Appendix: Limits and scaling of the Vignale–Kohn stress in two dimensions

1. Functional and premises

Consider spin-unpolarized electrons of mass m at zero temperature, with interaction κ/r and a neutralizing background. Fields vary as exp(−iωt). A vector potential enters as (p + A)²/2m, so ∂A/∂t is a force. In linear response about the density n, with particle current J and velocity u = J/n, the Vignale–Kohn exchange-correlation (xc) force in d dimensions is

∂A_xc,i/∂t = −∂_i v_ALDA + (1/n) ∂_j σ_ij,

σ_ij = η[∂_i u_j + ∂_j u_i − (2/d)δ_ij ∇·u] + ζ δ_ij ∇·u.

Repeated indices are summed. The adiabatic local-density potential is v_ALDA = f₀δn, where f₀ = ∂²(nε)/∂n² and ε is the xc energy per electron. The wave number q of the perturbation and the inverse length k on which n varies must both be much smaller than k_F and ω/v_F.

The longitudinal and transverse kernels of the uniform gas are defined by A_xc = (q/ω)² f_L,T J as q → 0. Inserting a plane wave, with δn = q·J/ω, gives

η = −n² f_T/(iω),

ζ = −[n²/(iω)] [f_L − (2(d − 1)/d) f_T − f₀].

Henceforth d = 2, so 2/d = 2(d − 1)/d = 1.

2. Dimensional analysis

Define a = ħ²/(mκ) and E* = κ/a. The quantities ħ, m, κ, n and ω form two dimensionless groups,

r_s = 1/(a√(πn)) and Ω = ħω/E_F,

where E_F = E*/r_s² and k_F = √2/(r_s a). With the density of states N₀ = m/(πħ²) = n/E_F, each kernel becomes a dimensionless function F = N₀f, and

η = iħn F_T/Ω, ζ = iħn (F_L − F_T − F₀)/Ω.

Thus ħn is the unit of viscosity. For Q = q/k_F, the validity condition reads Q ≪ min(1, Ω/2), and likewise for k/k_F. The two bounds cross at Ω = 2.

3. Weak and strong coupling

Let t and w be the kinetic and interaction parts of ε, and D = r_s ∂/∂r_s. The virial theorem gives t = −(1 + D)ε and w = (2 + D)ε.

By the third-moment sum rule, nf(ω → ∞) is the second strain derivative of t + w for an affinely deformed ground state. A stretch x → λx and a shear x → x + γy give, respectively,

t(1 + λ⁻²)/2 + w⟨(λ²cos²φ + sin²φ)^(−1/2)⟩,

t(1 + γ²/2) + w⟨((cos φ + γ sin φ)² + sin²φ)^(−1/2)⟩,

with averages over the pair direction φ. Differentiating twice at λ = 1 and γ = 0 yields nf_L(∞) = 3t + 5w/8 and nf_T(∞) = t − w/8.

Define the shear modulus M = F_T(∞) and the excess bulk modulus B = F_L(∞) − M − F₀, both in units of nE_F. Since n∂/∂n = −D/2,

F₀ = D(D − 2)ε/(4E_F),

M = −(9D + 10)ε/(8E_F),

B = −(D + 1)(D + 2)ε/(4E_F).

The exchange energy −αE*/r_s, with α = 4√2/(3π), therefore contributes nothing to B. To include correlation, adopt the model

ε = −(E*/r_s)[b − c/√(1 + r_s/r₀)], c = b − α,

with assumed b = 1.1 and r₀ = 1.5. Expanding the root and using D r_s^p = p r_s^p gives the leading terms and first corrections.

For r_s ≪ r₀:

F₀ ≈ −3αr_s/4 − 3c r_s³/(32r₀²),

M ≈ αr_s/8 + 5c r_s²/(8r₀),

B ≈ [c r_s²/(4r₀)] [1 − 9r_s/(4r₀)].

For r_s ≫ r₀:

F₀ ≈ −3b r_s/4 + (21/16)c√(r₀r_s),

M ≈ b r_s/8 + (7/16)c√(r₀r_s),

B ≈ (c/16)√(r₀r_s) [1 + 3r₀/(2r_s)].

The ratio B/M vanishes as r_s at weak coupling and as r_s^(−1/2) at strong coupling. It peaks at 0.156 for r_s = 0.73. The high-frequency ratio of longitudinal stress force to ALDA force, (M + B)/|F₀| in magnitude, tends to 1/6 in both limits.

Compared with $-F_0$ and $M$, which grow linearly in $r_s$ in both limits, the excess bulk modulus $B$ is the smallest at every coupling. The figure shows all three for $b$ = 1.1 and $r_0$ = 1.5, together with the leading terms of $B$ at weak and strong coupling. As $B$ crosses over from $r_s^2$ to $\sqrt{r_s}$, it comes closest to $M$ on the logarithmic scale at $r_s$ = 0.73 and falls away from it on either side.

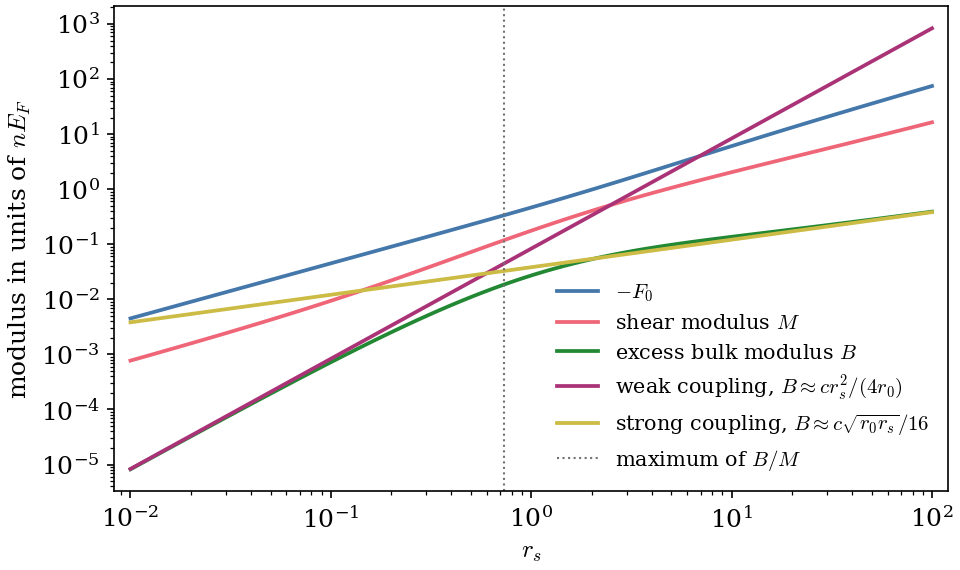

4. Low and high frequency

Assume zero static xc shear modulus and one relaxation time τ = θħ/E_F, with assumed θ = 1:

F_T = Mg, F_L = F₀ + (M + B)g, g = −iωτ/(1 − iωτ).

Then η = η₀/(1 − iωτ) and ζ = ζ₀/(1 − iωτ), with η₀ = ħnMθ and ζ₀ = ħnBθ.

For ωτ ≪ 1, η ≈ η₀(1 + iωτ), and the stress is viscous. For ωτ ≫ 1, −iωη ≈ nE_F M[1 − i/(ωτ)]. The stress is then elastic, being proportional to the gradient of the displacement u/(−iω). The real and imaginary parts of η are equal at the crossover Ω = 1/θ.

5. Wave-number dependence

The plasmon of the uniform gas obeys 1/χ₀ = 2πκ/q + f_L. For small Q and small z = qv_F/ω = 2Q/Ω, the noninteracting response is

χ₀/N₀ = ⟨z cos φ/(1 − z cos φ)⟩ ≈ z²/2 + 3z⁴/8.

Inverting gives

Ω² = Ω_p² + (3 + 2F_L)Q², Ω_p² = 2√2 r_s Q,

and the validity condition becomes Q ≪ min(1, r_s/√2). To first order in the Q² term,

Ω = Ω_p + [3/2 + F_L(Ω_p)]Q²/Ω_p,

Im Ω = −(M + B)θQ²/(1 + Q/Q_τ), Q_τ = 1/(2√2 r_s θ²).

For Q ≪ Q_τ the damping is quadratic in Q, with relative correction −Q/Q_τ. If the validity condition admits Q ≫ Q_τ, it becomes linear, Im Ω ≈ −(M + B)θQ_τQ(1 − Q_τ/Q). As Q → 0, the real shift has the sign of 3/2 + F₀, which turns negative above r_s = 2.94 in the model.

6. Numbers

Take a single-valley model semiconductor channel with an assumed mass of 0.2 electron masses and an assumed relative permittivity of 10. Then a = 2.65 nm and E* = 54.4 meV. All values below belong to this model.

n (cm⁻²) | r_s | E_F (meV) | F₀ | M | B
10¹¹ | 6.74 | 1.20 | −3.86 | 1.41 | 0.114
10¹² | 2.13 | 12.0 | −1.05 | 0.434 | 0.0563
10¹³ | 0.674 | 120 | −0.309 | 0.107 | 0.0167

At the middle density, τ = 55.0 fs, and the kinematic viscosities are η₀/(mn) = 2.51 cm²/s and ζ₀/(mn) = 0.326 cm²/s. The damping crossover lies at Q_τ = 0.166, where z = 0.33.

A plasmon with Q = 0.01 has the leading-order energy E_FΩ_p = 2.94 meV, with z = 0.081 and ωτ = 0.25. It lies on the viscous side of the crossover and has −ħ Im ω = 5.53 × 10⁻⁴ meV.